\textbf{Question.} I am modelling hydrogen that enters boron-doped silicon during an HBr plasma etch and is trapped by the boron. My assumed parameters are a boron density $N=1.0 \times 10^{19}$ cm$^{-3}$, a mobile hydrogen concentration at the surface $C_0=1.0 \times 10^{17}$ cm$^{-3}$, a diffusivity $D=1.0 \times 10^{-10}$ cm$^2$/s at 300 K, and an etch rate $v=2$ nm/s. Does the hydrogenated layer get thicker or thinner, and by how much, if I double the etch rate, the doping or the hydrogen supply, or warm the wafer to 320 K? Does the etch time matter?

\textbf{Answer.} Faster etching and heavier doping thin the layer, while more hydrogen and faster diffusion thicken it. The etch time sets the size of each effect but not its sign.

\textbf{Premises.} The surface is planar and recedes at constant $v$ from $t=0$, when the solid holds no hydrogen. Hydrogen diffuses with constant $D$, without drift in a field, and is held at $C_0\ll N$ at the surface. Each boron atom captures one hydrogen atom instantly and irreversibly, and there is no other sink. The traps are then full down to a sharp front, at depth $x$ below the current surface, where the mobile concentration vanishes. We vary $N$, $C_0$, $D$ and $v$ independently. All numbers below belong to this model.

\textbf{Reasoning first.} A quasi-steady, linear profile delivers a flux $DC_0/x$ to the front. The front moves through the lattice at $\dot x+v$ and fills $N$ traps per unit volume, so
\begin{equation}
N(\dot x+v)=\frac{DC_0}{x},\qquad\text{or}\qquad \dot x=\frac{K}{x}-v,\qquad K=\frac{DC_0}{N}.
\label{front}
\end{equation}
While the layer is thin, $K/x$ dominates and $x\simeq\sqrt{2Kt}$, whatever the etch rate. Growth stops when the front moves just as fast as the surface, at the depth
\begin{equation}
L=\frac{K}{v}=\frac{DC_0}{Nv}.
\end{equation}
The time $\tau=L/v$ needed to etch this depth separates early from late. The two limits predict:
\begin{itemize}
\item Doubling $v$ leaves the early depth unchanged and halves the late depth.
\item Doubling $N$ halves $K$, multiplying the depth by $1/\sqrt2$ early and $1/2$ late.
\item Doubling $C_0$ multiplies it by $\sqrt2$ early and $2$ late.
\item Warming is taken to change $D$ alone, as $D\propto e^{-E/k_BT}$ with an assumed $E=0.5$ eV. Your temperature step multiplies $D$ by $f=3.35$, and hence the depth by $\sqrt f$ early and $f$ late.
\end{itemize}

\textbf{Calculation.} First we check the linear profile. At depth $z$ below the moving surface, the mobile concentration obeys $\partial_tC=D\,\partial_z^2C+v\,\partial_zC$. For $C=C_0(1-z/x)$, the terms $\partial_tC$ and $v\,\partial_zC$, measured against the diffusion scale $DC_0/x^2$, are at most $x\dot x/D$ and $vx/D$ in size. By Eq.~\eqref{front} these two ratios add up to $C_0/N$, here 0.010. Thus $C_0\ll N$ also ensures that the recession is slow enough.

Separating variables gives $v\,dt=x\,dx/(L-x)$, and with $x(0)=0$,
\begin{equation}
vt=-x-L\ln\left(1-\frac{x}{L}\right).
\label{depth}
\end{equation}
For $x\ll L$ the right side is $x^2/2L$ to leading order, which returns $x\simeq\sqrt{2DC_0t/N}$. It diverges as $x\to L$, so the depth saturates at $L$.

With $u=x/L$ and $s=t/\tau=v^2t/K$, Eq.~\eqref{depth} reads $s=-u-\ln(1-u)$. Define the growth exponent
\begin{equation}
g=\frac{d\ln u}{d\ln s}=\frac{s(1-u)}{u^2}=\frac12-\sum_{k=1}^{\infty}\frac{u^k}{(k+1)(k+2)},
\end{equation}
where the last form follows by expanding the logarithm. It falls monotonically from $1/2$ at $u=0$ to $0$ at $u=1$. Differentiating $x=(K/v)\,u(v^2t/K)$ gives the response to any small change:
\begin{equation}
d\ln x=(1-g)\,d\ln\frac{DC_0}{N}-(1-2g)\,d\ln v+g\,d\ln t.
\label{response}
\end{equation}
Since $0<g<1/2$, no coefficient changes sign. Integrating Eq.~\eqref{response} over each of the changes listed above places its depth ratio between the early and late predictions.

Your parameters give $L=50$ nm and $\tau=25$ s. After 1, 25 and 200 s, Eq.~\eqref{depth} gives depths of 12.8, 42.1 and 50.0 nm. Solving it again after each change gives these ratios of new to old depth at equal time:

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & $t\to0$ & 1 s & 25 s & 200 s & $t\to\infty$\\
\hline
$v$ doubled & $1$ & 0.904 & 0.590 & 0.500 & $1/2$\\
$N$ doubled & $1/\sqrt2$ & 0.679 & 0.563 & 0.500 & $1/2$\\
$C_0$ doubled & $\sqrt2$ & 1.46 & 1.66 & 1.99 & $2$\\
Warmed to 320 K & 1.83 & 1.91 & 2.34 & 3.23 & 3.35\\
$v$ and $C_0$ doubled & $\sqrt2$ & 1.36 & 1.13 & 1.00 & $1$\\
\hline
\end{tabular}
\end{center}

\textbf{Three consequences.} Doubling $v$ and $C_0$ together leaves $L$ unchanged and halves $\tau$. The layer in the last row therefore approaches the same thickness twice as fast.

The etch time $t$ is varied in the plot, which shows the depth from Eq.~\eqref{depth} on logarithmic axes for your parameters and for each change in the table, with the other parameters held fixed. Every curve first rises as $\sqrt t$ and then levels off, yours at $L=50$ nm once $t$ exceeds $\tau=25$ s. The curve for doubled $v$ starts close to yours and ends on that for doubled $N$, while the curve for doubled $v$ and $C_0$ starts close to that for doubled $C_0$ and ends on yours.

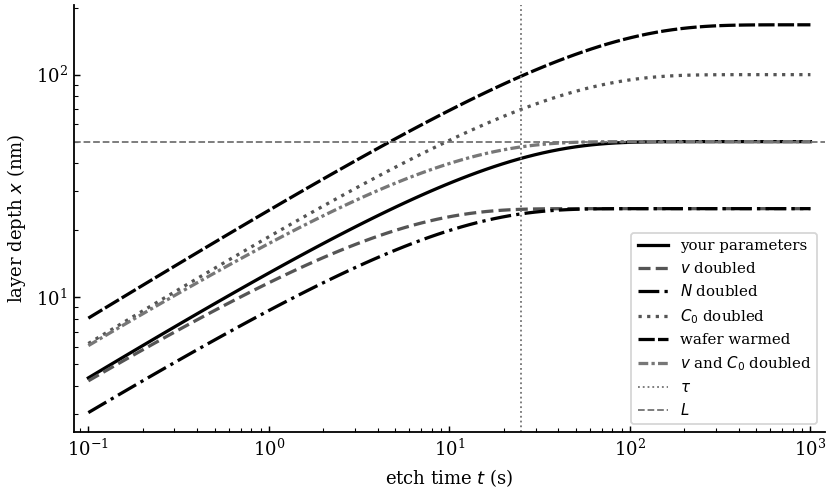

If you etch to a fixed depth $vt$ instead of for a fixed time, the parameters enter Eq.~\eqref{depth} through $L$ alone. Doubling $v$ then acts just like doubling $N$. For a removal of 2.0 nm it thins the layer by 32\%, against 9.6\% at a fixed time of 1 s.

Heavier doping thins the layer without lowering the amount of trapped hydrogen. That amount is $Nx$ per unit area, and Eq.~\eqref{response} gives $\partial\ln(Nx)/\partial\ln N=g>0$. At late times it tends to $NL=DC_0/v=5.0 \times 10^{13}$ cm$^{-2}$, independent of the boron density.